Impurity burial by passing steps

A metal crystal grows from solution by the sideways motion of steps of height a across flat terraces. The growth rate v is the mean thickness added per unit time, measured normal to the terraces. An additive is present at number density C in the solution next to the surface. The terraces offer Γ_s adsorption sites per unit area, and the coverage θ is the probability that a site is occupied. The impurity concentration c is the number of buried atoms per unit volume of deposit. Four premises hold until a problem replaces one of them.

Kinetics: terrace sites are equivalent and independent. An empty site fills at the rate k_a·C and a filled site empties at the rate k_d. The constants k_a and k_d do not depend on v, and the step faces adsorb nothing.

Supply: C is uniform along the surface, constant in time and independent of v.

Burial: a passing step buries every adsorbed molecule in its path and leaves a clean terrace behind. Each buried molecule gives one impurity atom, which stays in its layer.

Regularity: steps pass each point of the surface at equal intervals of time.

Problem 1. The coverage of a terrace of given age

A patch of terrace is created at t = 0 with coverage θ_i. Find its coverage at age t, and the flux of molecules onto a clean patch.

Solution. Adsorption acts on the empty fraction and desorption on the filled fraction, so

dθ/dt = k_a·C(1 − θ) − k_d·θ = k(θ_eq − θ),   (1)

with k = k_a·C + k_d and θ_eq = k_a·C/k. The difference θ − θ_eq therefore decays at the rate k:

θ(t) = θ_eq + (θ_i − θ_eq) exp(−kt).   (2)

A patch that starts clean has θ(t) = θ_eq[1 − exp(−kt)].

▸ On k. The relaxation rate is the sum of the two rates. Faster desorption shortens the approach to equilibrium and lowers the coverage that is approached. As C goes to zero, k tends to k_d.

▸ On the product kθ_eq. It equals k_a·C, so the flux onto a clean patch,

J₀ = Γ_s·kθ_eq = Γ_s·k_a·C,   (3)

does not contain the desorption rate.

Problem 2. The clock set by the steps

Parallel steps a distance L apart move at speed u. Find the time τ for which a patch is exposed, in terms of v and in terms of the current density j.

Solution. A fixed point is passed once in every interval τ = L/u and rises by a each time. Hence v = a/τ = au/L, or

τ = a/v.   (4)

▸ On spacing and speed. Wide terraces with fast steps and narrow terraces with slow steps give the same τ if L/u is the same. If the adsorbate slows the steps, (4) still holds, provided that the passages stay regular and v is the rate actually reached.

▸ On where the old surface lies. A step advances over the lower terrace and extends the upper one. A patch at a distance ξ behind the step that created it has the age ξ/u. The age thus runs from 0 at the top edge of one step to τ at the foot of the following step, and each step meets the oldest part of the terrace ahead of it.

▸ On the current. Let n be the number of metal atoms per unit volume, taken as independent of c. Let each atom need z electrons, let e be the elementary charge, and let the whole current deposit metal. With j the magnitude of the current per unit terrace area, Faraday's law gives

j = zenv,   τ = zena/j.   (5)

The exposure time is the charge per unit area of one layer divided by the current density.

Problem 3. From coverage to concentration

Combine the two results to find c as a function of v.

Solution. One step crossing a terrace area S adds the volume Sa. By Problem 2 it meets every patch at the age τ, so it buries SΓ_s·θ(τ) atoms. The quotient is c = Γ_s·θ(τ)/a. Inserting the clean-start form of (2) and the time (4) gives the terrace-exposure law,

c = (Γ_s·θ_eq/a)[1 − exp(−ka/v)].   (6)

It is valid under the four premises of kinetics, supply, burial and regularity. With the abbreviations c₀ = Γ_s·θ_eq/a, v* = ka and x = kτ = v*/v it reads

c = c₀[1 − exp(−x)].   (7)

▸ On the two places of a. In the prefactor, a spreads the atoms of one buried sheet over the thickness of one layer. In the exponent, it turns the growth rate into an exposure time.

▸ On atom ratios. For monolayer steps, a layer holds na metal atoms per unit area. With f = Γ_s/(na), the number of sites per surface atom, the number of impurity atoms per metal atom is

y = c/n = fθ_eq[1 − exp(−x)].   (8)

▸ On the two places of C. Raising C raises k and does not lower θ_eq, so c increases with C at fixed v while staying below Γ_s/a. For k_d > 0, the ratio c/C tends at small C to [Γ_s·k_a/(k_d·a)][1 − exp(−k_d·a/v)]. In this dilute limit the additive concentration scales the height of the curve c(v) and leaves its shape unchanged.

Problem 4. The plateau and the 1/v law

Find the limits of (7) for slow and fast growth, with error bounds. Then recover k and c₀ from deposits grown at two rates.

Solution. For slow growth x is large and c tends to the plateau c₀. The relative shortfall (c₀ − c)/c₀ equals exp(−x). Each terrace comes close to equilibrium before it is buried, and a longer wait adds little.

For fast growth, start from 1 − s < exp(−s) < 1 for s > 0 and integrate over s from 0 to x. This gives x − x²/2 < 1 − exp(−x) < x. By (3), c₀x = J₀/v, so

(1 − x/2)·J₀/v < c < J₀/v.   (9)

Thus c approaches J₀/v at small x, with a relative shortfall below x/2.

▸ On what each limit contains. The plateau contains the equilibrium coverage and the step height, and no separate rate. The fast limit is the flux onto a clean surface divided by the volume grown per unit area and time. Both a and k_d have cancelled from it.

▸ On the crossover. The asymptotes c₀ and J₀/v meet at v = v*, where c/c₀ = 1 − exp(−1) = 0.632. Since dx/d ln v = −x, the slope on logarithmic axes is

d ln c/d ln v = −x/[exp(x) − 1].   (10)

It runs from 0 at slow growth to −1 at fast growth and is −0.582 at v*. A power law fitted over a narrow range of v therefore returns an exponent that depends on the range.

▸ On two growth rates. Doubling v halves x. Factoring 1 − exp(−x) as a difference of squares gives the ratio ρ = c(v)/c(2v) = 1 + exp(−x/2), which lies between 1 and 2. Then exp(−x) = (ρ − 1)², and

k = −(2v/a) ln(ρ − 1),   c₀ = c(v)/[ρ(2 − ρ)].   (11)

A ratio above 2 or below 1 contradicts at least one of the four premises.

Problem 5. Mean coverage and buried coverage

Find the coverage averaged over the surface, and show that the net uptake from the solution equals the rate of burial.

Solution. The age ξ/u is spread uniformly between 0 and τ across a terrace. The area average is therefore the time average of θ(t) over one exposure:

θ_m = θ_eq{1 − [1 − exp(−x)]/x}.   (12)

Equation (1) is linear in θ, so the net uptake per unit area is Γ_s·k(θ_eq − θ_m). Inserting (12) and (3) turns this into J₀[1 − exp(−x)]/x. The burial rate per unit area is cv, and (7) with c₀v = J₀/x gives

cv = J₀[1 − exp(−x)]/x.   (13)

The two rates agree, so the count of molecules closes.

▸ On which coverage is buried. Coverage rises with age, so θ(τ) exceeds θ_m. At small x, θ(τ) approaches θ_eq·x while θ_m approaches θ_eq·x/2. Writing c = Γ_s·θ_m/a would thus give half the true concentration in the fast limit. At large x both coverages tend to θ_eq.

▸ On purity and consumption. The factor [1 − exp(−x)]/x is the mean of exp(−s) over 0 < s < x, and it rises toward 1 as x falls. Faster growth therefore consumes more additive per unit time, although it leaves less impurity per unit volume.

Problem 6. Steps that arrive unevenly

Drop the regularity premise. Let the intervals τ between passages at a point have a stationary distribution with mean ⟨τ⟩. Find c, compare it with (7) at the same mean growth rate, and treat random arrivals and step bunches.

Solution. A long run of N passages adds the thickness Na in the time N⟨τ⟩, so v = a/⟨τ⟩ and x = ka/v = k⟨τ⟩. Every layer has the same thickness, however long its terrace was exposed. Each interval therefore enters the mean concentration with equal weight:

c = c₀[1 − ⟨exp(−kτ)⟩].   (14)

The exponential lies above its tangent at kτ = x, that is, exp(−kτ) ≥ exp(−x)·(1 + x − kτ). Averaging gives ⟨exp(−kτ)⟩ ≥ exp(−x). Hence (7) is the largest concentration that any distribution of intervals can give at the mean rate v, and equal intervals attain it.

▸ On random arrivals. For passages that form a Poisson process, the intervals have the probability density exp(−τ/⟨τ⟩)/⟨τ⟩. Integration gives ⟨exp(−kτ)⟩ = 1/(1 + x), and

c = c₀x/(1 + x) = c₀/(1 + v/v*).   (15)

This curve has the same two asymptotes as (7). Its ratio to (7) tends to 1 at both ends and has a minimum in between. The logarithmic derivative of the ratio is 1/x − 1/(1 + x) − 1/[exp(x) − 1], which vanishes where exp(x) − 1 − x − x² = 0. That function starts from zero with zero slope, curves downward up to x = ln 2 and upward beyond, so it has one positive root. The root is x = 1.79, and the ratio there is 0.770.

▸ On bunches. Let m steps pass together, with the bunches evenly spaced in time. Of every m intervals, m − 1 are zero and one is ma/v. Equation (14) gives

c = (c₀/m)[1 − exp(−mx)].   (16)

This is (6) with the step height ma. The plateau is lower by the factor m, because m − 1 of the layers are never exposed, and the crossover moves to mv*.

▸ On what survives. Apply the inequality behind (9) to each interval and average. With r = ⟨τ²⟩/⟨τ⟩², the result is (1 − rx/2)·J₀/v ≤ c ≤ J₀/v. The 1/v law and its coefficient thus hold for any step statistics in which r stays bounded as v grows.

Problem 7. Steps that bury a fraction

Restore regularity, and let a step bury a fraction p of the adsorbate it meets, with 0 < p ≤ 1 and p independent of v. Find c if the remainder (a) returns to the solution, (b) is lifted onto the new terrace.

Solution. (a) The new terrace still starts clean, so c = pc₀[1 − exp(−x)]. Both asymptotes are multiplied by p, and the crossover stays at v*.

(b) Let θ_f be the coverage just before a step arrives. In a state that repeats from layer to layer, the new terrace starts with θ_i = (1 − p)θ_f. Equation (2) at t = τ then requires

θ_f = θ_eq + [(1 − p)θ_f − θ_eq] exp(−x).

Solving for θ_f and using c = pΓ_s·θ_f/a gives

c = pc₀[1 − exp(−x)]/[1 − (1 − p) exp(−x)].   (17)

▸ On reaching this state. Each passage multiplies a departure from θ_f by (1 − p) exp(−x), which is less than 1. Any initial coverage therefore leads to the repeating state.

▸ On the limits. The plateau of (17) is pc₀. At small x the numerator approaches pc₀x and the denominator approaches p, so c approaches J₀/v with no factor p. The lifted molecules accumulate until the steps bury as many as the surface takes up. The asymptotes now meet at v*/p.

▸ On the upper bound. The denominator of (17) is at least p, so neither (a) nor (b) exceeds (7).

Problem 8. Supply through a diffusion layer

Return to complete burial. Let the additive reach the surface by steady diffusion, with coefficient D, across a still layer of thickness δ from a bath of concentration C_b. The surface value C remains uniform and steady but may now depend on v. Burial is taken as the sole sink of additive. Find C and the two limits of c.

Solution. By Fick's law the flux across the layer is D(C_b − C)/δ, and it must equal the burial rate:

D(C_b − C)/δ = cv.   (18)

Put w = C/C_b and Da = Γ_s·k_a·δ/D. Inserting (13) and (3) gives

1 − w = Da·w[1 − exp(−x)]/x,   x = (k_a·C_b·w + k_d)a/v.   (19)

The left side of (18) falls to zero as C rises to C_b. The right side starts from zero and increases with C, by Problem 3. There is therefore one root with 0 < w < 1, and c follows from (6) with k and θ_eq evaluated at C = wC_b.

▸ On slow growth. Since cv < Γ_s·v/a, the flux vanishes with v and w tends to 1. The plateau keeps the value that belongs to the bath concentration.

▸ On fast growth. As x goes to zero, (19) gives w = 1/(1 + Da), so c approaches

c = (C_b/v)/[1/(Γ_s·k_a) + δ/D].   (20)

Adsorption and diffusion act as two resistances in series. The dependence on 1/v holds whichever is larger, so it does not identify the limiting process. The dependence of the coefficient on δ separates the two.

Problem 9. Sulfur from thiourea in a silver contact layer

A silver contact layer is plated on a chip and grows by monolayer steps on (100) terraces. Model it as a face-centred cubic crystal with an assumed cell edge d = 0.4 nm, an assumed charge number z = 1 and an assumed f = 0.25 sites per surface atom. Assume that thiourea adsorbs and desorbs intact, with k_a = 1 m³/(mol s) and k_d = 5 s⁻¹, and that each buried molecule leaves one sulfur atom. The bath holds 0.1 mol/m³ of thiourea. Molar quantities are converted to numbers of molecules with Avogadro's constant. All results of this problem and the next belong to this model.

Find the sulfur content at 0.1, 1 and 10 mA/cm² for (a) regular steps with C = C_b, (b) random steps with C = C_b, (c) regular steps behind a diffusion layer with assumed values D = 1.0 × 10⁻⁵ cm²/s and δ = 0.05 mm.

Solution. The cubic cell holds four atoms, and its (100) layers are half an edge apart. Hence a = d/2 = 0.200 nm, n = 4/d³ = 6.25 × 10²² cm⁻³ and Γ_s = fna = 3.12 × 10¹⁴ cm⁻².

At C = C_b, Problem 1 gives k = 5.10 s⁻¹ and θ_eq = 0.0196. The plateau is c₀ = 3.06 × 10²⁰ cm⁻³, or y₀ = fθ_eq = 0.490 % sulfur atoms per silver atom. The crossover rate is v* = 1.02 nm/s, which by (5) belongs to the current density j* = zenka = 1.02 mA/cm². Since x = j*/j, the law (8) becomes

y = y₀[1 − exp(−j*/j)].   (21)

Case (a) follows from (21) and case (b) from (15). Case (c) needs the root of (19) with Da = 0.259. The three entries of each line below belong to the three current densities.

j in mA/cm²:   0.1;   1;   10
v in nm/s:   0.0999;   0.999;   9.99
τ in s:   2.00;   0.200;   0.0200
x at C = C_b:   10.2;   1.02;   0.102
y in %, case (a):   0.490;   0.314;   0.0476
y in %, case (b):   0.446;   0.248;   0.0454
w, case (c):   0.975;   0.860;   0.802
y in %, case (c):   0.478;   0.270;   0.0382

▸ On case (a). The lowest current lies on the plateau, with a relative shortfall of 3.7 × 10⁻⁵. Going to the middle current divides the sulfur content by 1.56, and going on to the highest divides it by a further 6.59. There the content is 4.94 % below the 1/v asymptote, within the bound x/2 = 5.11 % set by (9).

▸ On cases (b) and (c). At the two lower currents, random arrival lowers the content more than depletion does. At the highest current the order is reversed: (15) shares the fast asymptote of (7), whereas the diffusion layer multiplies that asymptote by 1/(1 + Da) = 0.794.

Evaluating (21), (15) and (19) over a continuous range of j, at fixed C_b = 0.1 mol/m³ and with Da = 0.259 in case (c), gives the three curves of sulfur content plotted here on logarithmic axes. All three approach the plateau y₀ = 0.490 % at low current and bend over to a 1/j decline around j* = 1.02 mA/cm², where the asymptotes of (21) meet. Curve (b) lies furthest below (a) in the crossover region and rejoins it at high current, whereas (c) stays lower by a factor that becomes constant, so (b) and (c) cross.

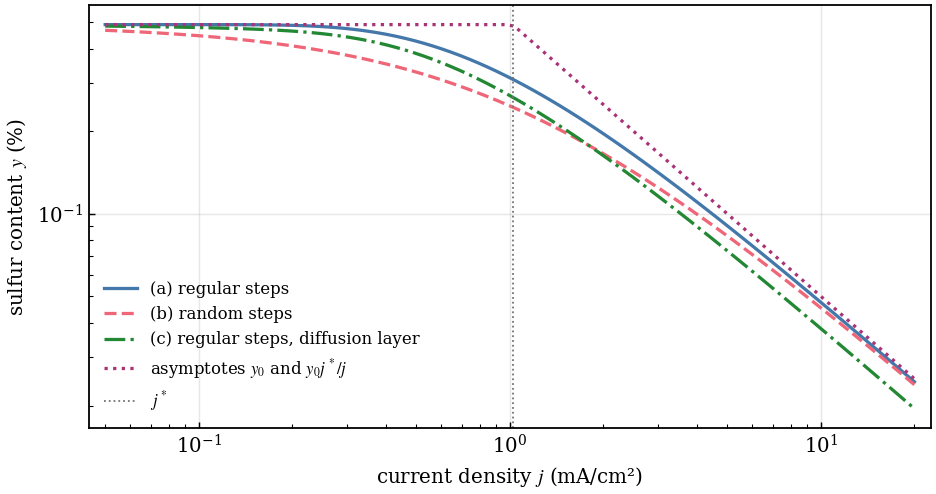

Problem 10. A sulfur limit and the stress that goes with it

For the same layer, find the current density that keeps y at or below y_max = 0.1 %. Then find the stress caused by the sulfur. Assume that sulfur expands the free lattice by the isotropic linear strain ηy, with an assumed η = 0.1, and that a rigid substrate holds the in-plane dimensions at those of the sulfur-free lattice. Use linear elasticity with the constants of pure silver, C₁₁ = 123.99 GPa and C₁₂ = 93.67 GPa (compiled room-temperature values listed by Blaschke). Tension counts as positive.

Solution. The content (21) falls as j rises. Solving it for j with y_max < y₀ gives the condition

j ≥ −j*/ln(1 − y_max/y₀) = 4.48 mA/cm².

▸ On the reach of this condition. Uneven steps, partial burial and depletion each give a content no higher than (21), by Problems 6, 7 and 8. The condition is therefore sufficient in each of those cases as well.

▸ On the stress. The substrate cancels the expansion in the plane, so the elastic strain along both in-plane cube axes is ε = −ηy. The free surface carries no normal stress, so the normal elastic strain ε_n obeys C₁₁ε_n + 2C₁₂ε = 0. The in-plane stress is σ = (C₁₁ + C₁₂)ε + C₁₂ε_n = Mε, with M = C₁₁ + C₁₂ − 2C₁₂²/C₁₁ = 76.1 GPa. With (21),

σ = −Mηy₀[1 − exp(−j*/j)].   (22)

The stress of the model layer is compressive and follows the same curve as its sulfur content. It tends to −37.3 MPa on the slow-growth plateau, is −7.61 MPa at the current density that just meets the sulfur limit, and approaches zero as 1/j at fast growth.